# Bottom flux in a via with inert walls and a reactive floor

For a straight hole with inert walls, the flux striking the floor, divided by the flux arriving at the mouth from outside, is

$$B=\frac{J_b}{J_0}=\frac{W}{W+s-Ws}.$$

Here $W$ is the molecular-flow transmission probability of the hole and $s$ is the reaction probability of the floor. This page derives the formula twice and applies it to Cl$_2$ chlorinating the silicon floor of a round hole 50 nm wide and 1000 nm deep.

## Conventions and shared premises

- $J_0$ counts molecules that enter through the mouth, per area and time. Molecules that come back out are not subtracted.
- $J_b$ counts all strikes on the floor, per area and time, averaged over the floor. A molecule that strikes twice counts twice.
- $s$ is the probability that a strike consumes the molecule. It has one value over the whole floor and is held fixed while the fluxes are steady.
- $W$ is the probability that a molecule entering one open end leaves through the other end, when the entering molecules are spread evenly over the opening and follow the cosine law.
- Molecules collide with surfaces and not with one another.
- The walls return every molecule that strikes them.
- The mouth is fed evenly, with the cosine law. Molecules that the floor returns also leave it spread evenly over its area, with the cosine law.
- The hole has the same cross-section at every depth, so mouth and floor have equal areas.

All the balances below count molecules, so molecular speeds do not enter the ratio $B$.

## Derivation 1: following one molecule

Take one molecule that has just entered the mouth, and count how often it strikes the floor on average.

**First strike.** The plane of the floor is the far end of the tube. The molecule reaches it with probability $W$. Otherwise it returns through the mouth and is gone.

**Next strike.** After a strike, two things must happen for another strike to follow:

1. The floor must return the molecule, which has probability $1-s$.
2. The molecule must come back to the floor instead of escaping through the mouth.

The hole looks the same from either end, so a molecule leaving the floor escapes through the mouth with probability $W$. The walls consume nothing, so it comes back to the floor with probability $1-W$. Each strike is therefore followed by another with probability

$$q=(1-s)(1-W).$$

**Sum.** The probability that at least $n+1$ strikes occur is $Wq^n$. The mean number of strikes is the sum of these probabilities over $n=0,1,2,\dots$ For $0<W\le 1$ and $0\le s\le 1$ we have $0\le q<1$, and the geometric series converges:

$$\langle N\rangle=W\sum_{n=0}^{\infty}q^n=\frac{W}{1-(1-s)(1-W)}.$$

Expanding the product gives $(1-s)(1-W)=1-s-W+Ws$, so the denominator is $W+s-Ws$.

**From strikes to flux.** In the steady state, the strikes per time on the floor equal the entries per time at the mouth multiplied by $\langle N\rangle$. The two areas are equal, so $J_b/J_0=\langle N\rangle$, which is the stated result.

## Derivation 2: the steady flux on the walls

This route follows no single molecule. It writes the balance of every piece of wall and uses the linearity of that balance. Lengths are measured in hole diameters: $x$ is the depth below the mouth and $l$ is the depth of the floor.

### Direct flight between two cross-sections

Let $F(x)$ be the fraction of molecules leaving one cross-section by the cosine law that fly directly to another cross-section a distance $x$ away. Two points with lateral shift $\rho$ exchange the fraction $x^2/[\pi(\rho^2+x^2)^2]$ per unit receiving area. The starting points for which a given shift ends inside the second disc fill the overlap of two discs, of area $\tfrac12\left(\arccos\rho-\rho\sqrt{1-\rho^2}\right)$. Dividing by the disc area $\pi/4$ and integrating over all shifts,

$$F(x)=\frac{4x^2}{\pi}\int_0^1\frac{\rho\left(\arccos\rho-\rho\sqrt{1-\rho^2}\right)}{(\rho^2+x^2)^2}\,d\rho .$$

The derivative of the bracket is $-2\sqrt{1-\rho^2}$. Integration by parts gives

$$F(x)=1-\frac{4x^2}{\pi}\int_0^1\frac{\sqrt{1-\rho^2}}{\rho^2+x^2}\,d\rho .$$

The remaining integral is $\frac{\pi}{2}\left(\frac{\sqrt{1+x^2}}{x}-1\right)$, so

$$F(x)=\left(\sqrt{1+x^2}-x\right)^2,\qquad F(0)=1,\qquad F'(0)=-2 .$$

### Balance of a wall ring

A wall ring of height $dx$ has $4\,dx$ times the area of the cross-section. In units of that cross-section:

- An end disc at distance $x$ sends the fraction $F(x)-F(x+dx)=-F'(x)\,dx$ directly to the ring.
- Cosine emission makes exchange symmetric. A ring of height $dx'$ therefore sends $-F'(|x-x'|)\,dx'$ through the cross-section at $x$, per unit flux on the ring.
- The part of this that lands between $x$ and $x+dx$ is $F''(|x-x'|)\,dx\,dx'$.

Let $\phi(x)$ be the flux striking the wall, which the wall returns by the cosine law. Let $J_1$ be the flux leaving the floor upward. Then

$$4\phi(x)=-F'(x)J_0-F'(l-x)J_1+\int_0^l F''(|x-x'|)\,\phi(x')\,dx',$$

$$J_b=F(l)J_0-\int_0^l F'(l-x)\,\phi(x)\,dx .$$

### Two solutions are enough

**Uniform solution.** Set $J_0=J_1=\phi=1$. The integral in the wall equation becomes

$$\int_0^lF''(|x-x'|)\,dx'=F'(x)+F'(l-x)-2F'(0).$$

The right-hand side of the wall equation is then $-2F'(0)=4$, as required. The floor equation gives $J_b=F(l)+[1-F(l)]=1$.

**Transmission solution.** Set $J_0=1$ and $J_1=0$, and call the wall flux $u(x)$. Nothing comes up from the floor plane, so the flux reaching it is $W$ by definition.

**Uniqueness.** After division by 4, the total weight of the integral is $1+[F'(x)+F'(l-x)]/4$. Since $F'<0$, this weight stays below 1 on the closed interval from 0 to $l$. The integral operator is then a contraction, and each pair $(J_0,J_1)$ has one solution.

**Superposition.** The equations are linear, so the solution for any $J_0$ and $J_1$ is

$$\phi=J_1+(J_0-J_1)\,u,\qquad J_b=J_1+(J_0-J_1)\,W .$$

**Floor condition.** The floor returns the fraction $1-s$ of what strikes it, so $J_1=(1-s)J_b$. Inserting this,

$$J_b\left[1-(1-s)(1-W)\right]=WJ_0 ,$$

and division by the bracket gives $B=W/(W+s-Ws)$ again.

## Limits and a useful rearrangement

- For $s\to0$ at fixed $W$, $B\to1$. A floor that consumes nothing receives the full mouth flux, however small $W$ is.
- For $s=1$, $B=W$. Each molecule has one chance to arrive.
- $B=\tfrac12$ when $s=W/(1-W)$, provided $W\le\tfrac12$.

The fraction of entering molecules that the floor consumes is $C=sB$. Its reciprocal separates into

$$\frac1C=\frac1s+\frac1W-1 .$$

Thus $C$ rises with $s$ and reaches its largest value, $W$, at $s=1$.

To find the reaction probability that gives a chosen ratio $B$, solve for $s$:

$$s=\frac{W(1-B)}{B(1-W)} .$$

## Numbers for the chlorinated silicon floor

### Transmission probability

The hole has $l=20$. We approximate the wall flux of the transmission solution by a straight line,

$$u=\tfrac12-b\,t,\qquad t=x-\tfrac l2 ,$$

and fix $b$ by requiring that the wall equation hold after multiplication by $t$ and integration over the depth. The constant part of $u$ drops out by symmetry, which leaves $b=g/M$ with

$$g=-\int_0^lF'(l-x)\,t\,dx=\frac l2[1+F(l)]-\int_0^lF(x)\,dx,$$

$$M=\frac{l^3}{3}-\int_0^l\!\!\int_0^lF''(|x-x'|)\,t\,t'\,dx\,dx'=\frac{l^2}{2}[1+F(l)]-2\int_0^lxF(x)\,dx .$$

The second form of each follows by integration by parts. Inserting the line into the floor equation gives

$$W=\frac{1+F(l)}2-\frac{g^2}{M}.$$

For this hole $g=9.35$ and $M=198$, so the straight-line profile gives $W=0.0595$.

### Floor flux

Take pure Cl$_2$ at 1 Pa and 300 K, with a molecular mass of 70.9 amu. For an ideal gas with Maxwellian velocities, the flux at the mouth is

$$J_0=\frac{p}{\sqrt{2\pi m k_BT}}=1.81 × 10¹⁸\ \text{cm}^{-2}\,\text{s}^{-1}.$$

The reaction probabilities in the table are assumed parameters, so the results belong to this model.

| Assumed $s$ | $B=J_b/J_0$ | Floor flux $J_b$ (cm$^{-2}$ s$^{-1}$) | Consumed fraction $C=sB$ |
|---|---|---|---|
| 0.01 | 0.863 | 1.56 × 10¹⁸ | 0.00863 |
| 0.1 | 0.387 | 7.00 × 10¹⁷ | 0.0387 |
| 1 | 0.0595 | 1.07 × 10¹⁷ | 0.0595 |

The floor flux is half the mouth flux at $s=0.0633$. To keep $B$ at 0.9 or above, $s$ must not exceed 0.00703.

How does the depth of the hole change the reaction probability at which the floor flux drops? The plot shows $B$ against $s$ for three depths at a fixed width of 50 nm, with $W$ calculated from the straight-line profile for each depth. All three curves approach 1 at small $s$, but the deeper the hole, the smaller the $s$ at which $B$ falls to one half.

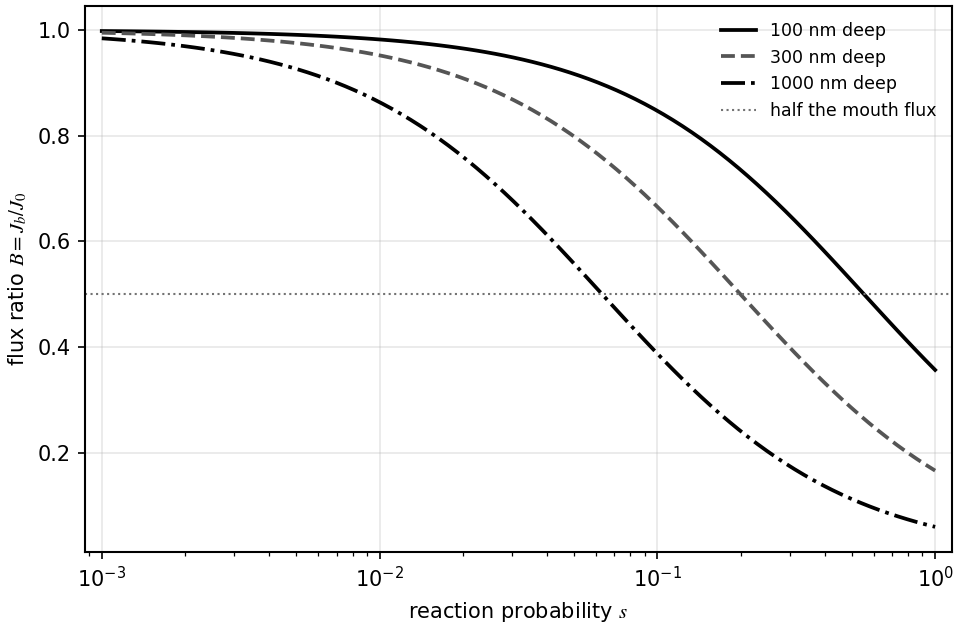

## What each route assumes

Both routes use the shared premises listed at the top. In particular, both need the returned molecules to start evenly from the floor with the cosine law, because that is how molecules start in the definition of $W$. At $s=1$ nothing is returned, and this premise is not used.

| Question | Derivation 1 | Derivation 2 |
|---|---|---|
| What is followed? | One molecule, strike by strike | The steady flux on all surfaces |
| How do the walls scatter? | Without loss, and so that the hole is equivalent from both ends | Without loss, by the cosine law |
| What shape is needed? | A straight hole with equivalent ends | A circular cylinder, for the explicit $F$ |
| Why does a returned molecule reach the floor again with probability $1-W$? | Mirror symmetry of the hole, and no loss on the walls | Superposition of the uniform and transmission solutions |
| What makes the answer definite? | $q<1$, so the series converges | The wall operator is a contraction, so the solution is unique |

Derivation 1 takes $W$ as a given number. Derivation 2 also supplies the wall equation from which $W$ was calculated here.